\section*{Finding the slower polishing step from a pressure series}

Consider a model of gallium nitride polishing in which the slurry oxidizes the surface and the abrasive removes the oxide. The task is to infer from removal rates the rate that each step would allow by itself, to find the uncertainty of both, and to decide how much stronger abrasion can gain.

\subsection*{The readings}

A blanket wafer is polished at five pressures $P_i$, with the same slurry, the same temperature and a sliding speed $V = 1.0$~m/s. The removal rates $R_i$ below are made for this exercise and rounded as data are. The parameters inferred from them belong to the model, not to the real material.

\begin{center}
\begin{tabular}{lccccc}
\hline
$P_i$ (kPa) & 10 & 15 & 20 & 30 & 50 \\
$R_i$ (nm/min) & 1.55 & 1.64 & 1.76 & 1.80 & 1.90 \\
\hline
\end{tabular}
\end{center}

The readings have independent relative errors of zero mean and standard deviation $\varepsilon = 2.0$\,\%, rounding included. Pressure and speed are taken as free of error.

\subsection*{Two steps in series}

Let a fraction $\theta$ of the surface be oxidized. Bare surface oxidizes with rate constant $k_c$, and oxidized surface is stripped with rate constant $k_m$. Each stripping event lowers the surface locally by a depth $d$ and leaves it bare. We assume that bare surface is not abraded and that the oxide does not dissolve. Then
\begin{equation}
\frac{d\theta}{dt} = k_c(1-\theta) - k_m\theta .
\end{equation}
The coverage relaxes exponentially, at the rate $k_c+k_m$, to $k_c/(k_c+k_m)$. All readings are taken to be in this steady state, where the removal rate is $R = d\,k_m\theta$. With the chemical-limit rate $R_c = d\,k_c$ and the mechanical-limit rate $R_m = d\,k_m$,
\begin{equation}
\frac{1}{R} = \frac{1}{R_c} + \frac{1}{R_m}, \qquad
\theta = \frac{R_c}{R_c+R_m} = \frac{R}{R_m}, \qquad
1-\theta = \frac{R}{R_c}.
\label{eq:series}
\end{equation}
We further assume that $R_c$ is independent of pressure and that abrasion follows Preston's law, $R_m = KPV$, with a constant $K$. The unknowns are $R_c$ and $K$.

\subsection*{The two-sided bound}

For positive, finite rates, let $R_s = \min(R_c,R_m)$ be the slower one and let $\rho = R_s/\max(R_c,R_m)$. Equation~\eqref{eq:series} becomes $R = R_s/(1+\rho)$. Since $0<\rho\le 1$,
\begin{equation}
\tfrac12\min(R_c,R_m) \le R < \min(R_c,R_m).
\label{eq:bound}
\end{equation}
The lower bound is reached at $R_c=R_m$, and the upper bound is approached as $\rho\to0$.

Now hold the sum $C = R_c+R_m$ fixed. The identity $4R_cR_m = C^2-(R_c-R_m)^2$ gives
\begin{equation}
R = \frac{R_cR_m}{C} = \frac{C}{4} - \frac{(R_c-R_m)^2}{4C}.
\label{eq:sum}
\end{equation}
At fixed sum the removal is therefore greatest for $R_c=R_m$, where it equals one quarter of the sum.

Read backwards, Eq.~\eqref{eq:bound} says $R < R_s \le 2R$. Taken at face value, the reading at 30~kPa places the slower rate between 1.80 and 3.60~nm/min. It does not tell which step is slower, because $R$ is symmetric in $R_c$ and $R_m$. The pressure dependence breaks this symmetry.

\subsection*{Inferring the two rates}

Choose a reference pressure $P_0 = 30$~kPa, and define $x_i = P_0/P_i$ and $R_{m0} = KP_0V$. The model is linear in the reciprocal rates:
\begin{equation}
\frac{1}{R} = a + bx, \qquad a = \frac{1}{R_c}, \qquad b = \frac{1}{R_{m0}}.
\end{equation}
Because the readings have equal relative uncertainties, we minimize the sum of the squared relative residuals
\begin{equation}
r_i = 1 - R_i\,(a+bx_i).
\label{eq:resid}
\end{equation}
Write $M_k = \sum_i R_i^2x_i^k$ and $T_k = \sum_i R_ix_i^k$. Setting the derivatives of $\sum_i r_i^2$ with respect to $a$ and $b$ to zero gives $M_0a+M_1b=T_0$ and $M_1a+M_2b=T_1$, so
\begin{equation}
a = \frac{M_2T_0-M_1T_1}{M_0M_2-M_1^2}, \qquad
b = \frac{M_0T_1-M_1T_0}{M_0M_2-M_1^2}.
\end{equation}
By the Cauchy--Schwarz inequality the denominator is positive when at least two pressures differ.

The readings yield $R_c = 2.00$~nm/min and $R_{m0} = 20.1$~nm/min. The Preston coefficient is $K = 11.1$~nm/(m\,MPa), that is, nanometres of removal per metre of sliding and per megapascal. The fitted rates and coverages are:

\begin{center}
\begin{tabular}{lccccc}
\hline
$P_i$ (kPa) & 10 & 15 & 20 & 30 & 50 \\
Fitted $R$ (nm/min) & 1.54 & 1.67 & 1.74 & 1.82 & 1.89 \\
$\theta_i$ & 0.230 & 0.166 & 0.130 & 0.091 & 0.056 \\
\hline
\end{tabular}
\end{center}

The largest residual has magnitude 1.6\,\%, which is below $\varepsilon$. Every coverage is below $1/2$, so $R_c<R_m$ at all five pressures: oxidation is the slower step, and abrasion keeps most of the surface bare. The fitted $R_c$ lies inside the interval obtained from the single reading.

The pressure $P$ is varied in the figure at fixed $V = 1.0$~m/s, with the fitted $R_c$ and $K$, to show the removal rate and the readings between the two bounds of Eq.~\eqref{eq:bound}. Extrapolated to low pressure, the fitted curve touches the lower bound at $P = 3.0$~kPa, where $R_c=R_m$. All five readings lie at higher pressures, where the curve flattens toward $R_c = 2.00$~nm/min.

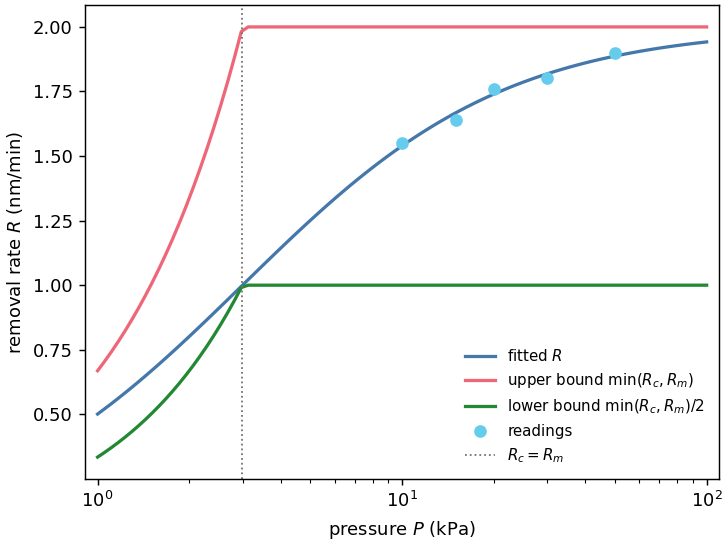

\subsection*{How the errors carry through}

Let reading $i$ have the relative error $e_i$, and let the resulting relative errors of $R_c$ and $R_{m0}$ be $u$ and $v$. We work to first order in these errors. The reading is multiplied by $1+e_i$, while $a$ and $b$ are multiplied by $1-u$ and $1-v$. For error-free values, Eq.~\eqref{eq:series} gives $R_ia = 1-\theta_i$ and $R_ibx_i=\theta_i$. The residual in Eq.~\eqref{eq:resid} thus becomes
\begin{equation}
r_i = (1-\theta_i)\,u + \theta_i v - e_i = \ell(\theta_i) - e_i,
\qquad \ell(\theta) = u + (v-u)\,\theta .
\end{equation}
Minimizing $\sum_i r_i^2$ amounts to fitting a straight line $\ell$ to the errors as a function of coverage. With bars denoting means over the $N=5$ readings, the least-squares line is
\begin{equation}
\ell(\theta) = \bar e + s\,(\theta-\bar\theta), \qquad
s = \frac{1}{S}\sum_i(\theta_i-\bar\theta)\,e_i, \qquad
S = \sum_i(\theta_i-\bar\theta)^2 .
\end{equation}
For independent errors, $\bar e$ has variance $\varepsilon^2/N$ and the slope $s$ has variance $\varepsilon^2/S$. The two are uncorrelated, because $\sum_i(\theta_i-\bar\theta)=0$. The standard deviation of the line at any $\theta$ is then
\begin{equation}
\sigma(\theta) = \varepsilon\sqrt{\frac{1}{N}+\frac{(\theta-\bar\theta)^2}{S}} .
\label{eq:sigma}
\end{equation}

Since $u=\ell(0)$ and $v=\ell(1)$, finding $R_c$ is an extrapolation to a bare surface, and finding $R_{m0}$ is an extrapolation to a fully oxidized one. Their variances differ by
\begin{equation}
\sigma(1)^2-\sigma(0)^2 = \frac{\varepsilon^2\,(1-2\bar\theta)}{S}.
\end{equation}
A step that is the slower one at every pressure therefore has the smaller relative uncertainty.

The fitted coverages give $\bar\theta = 0.135$ and $S = 0.0182$. Equation~\eqref{eq:sigma} then gives $\sigma(0) = 2.2$\,\% and $\sigma(1) = 13$\,\%. With one standard deviation quoted here and below,
\begin{equation}
R_c = (2.00 \pm 0.04)~\mathrm{nm/min}, \qquad
R_{m0} = (20.1 \pm 2.6)~\mathrm{nm/min}.
\end{equation}
The coefficient $K$ has the same relative uncertainty as $R_{m0}$.

The ratio $R_c/R_m$ has the relative error $u-v=-s$, with standard deviation $\varepsilon/\sqrt S = 15$\,\%. At the lowest pressure, where the ratio is largest, it is $0.30 \pm 0.04$. This is more than three standard deviations below 1, which supports oxidation as the slower step throughout the series.

A calibration error common to all readings, $e_i=e_0$, gives $s=0$ and $u=v=e_0$. It rescales both rates and leaves their ratio unchanged.

\subsection*{Consequences for the process}

At the reference pressure, $\rho = R_c/R_{m0}$ and the fitted removal rate is 1.82~nm/min. By Eq.~\eqref{eq:bound}, no increase of pressure or speed at fixed $R_c$ can raise the rate above $R_c$. The fractional gain available from abrasion is thus bounded by $R_c/R-1=\rho$, which is $(10.0 \pm 1.5)$\,\%.

Doubling $R_c$ at fixed $R_{m0}$ instead multiplies the removal rate by a factor $G$, whose uncertainty follows from that of $\rho$:
\begin{equation}
G = \frac{2(1+\rho)}{1+2\rho}, \qquad
\sigma_G = \left|\rho\,\frac{dG}{d\rho}\right|\frac{\varepsilon}{\sqrt S}
= \frac{2\rho}{(1+2\rho)^2}\,\frac{\varepsilon}{\sqrt S}.
\end{equation}
The result is $G = 1.83 \pm 0.02$, a larger gain than any increase of abrasion can give.

Finally, suppose that mechanical rate can be traded one for one against chemical rate. The sum at the reference pressure is $C = 22.1$~nm/min, and Eq.~\eqref{eq:sum} puts the best removal rate at $C/4$. With $\theta_0=R_c/C$, the relative error of $C$ is $\theta_0u+(1-\theta_0)v=\ell(1-\theta_0)$. Equation~\eqref{eq:sigma} therefore gives $C/4 = (5.5 \pm 0.6)$~nm/min. Reaching this optimum requires raising $R_c$ by a factor of 5.5 while lowering $R_m$ to $C/2$. Balancing the steps by lowering the pressure alone does not keep the sum fixed: it reduces the removal rate to $R_c/2 = 1.00$~nm/min, the lower bound in Eq.~\eqref{eq:bound}.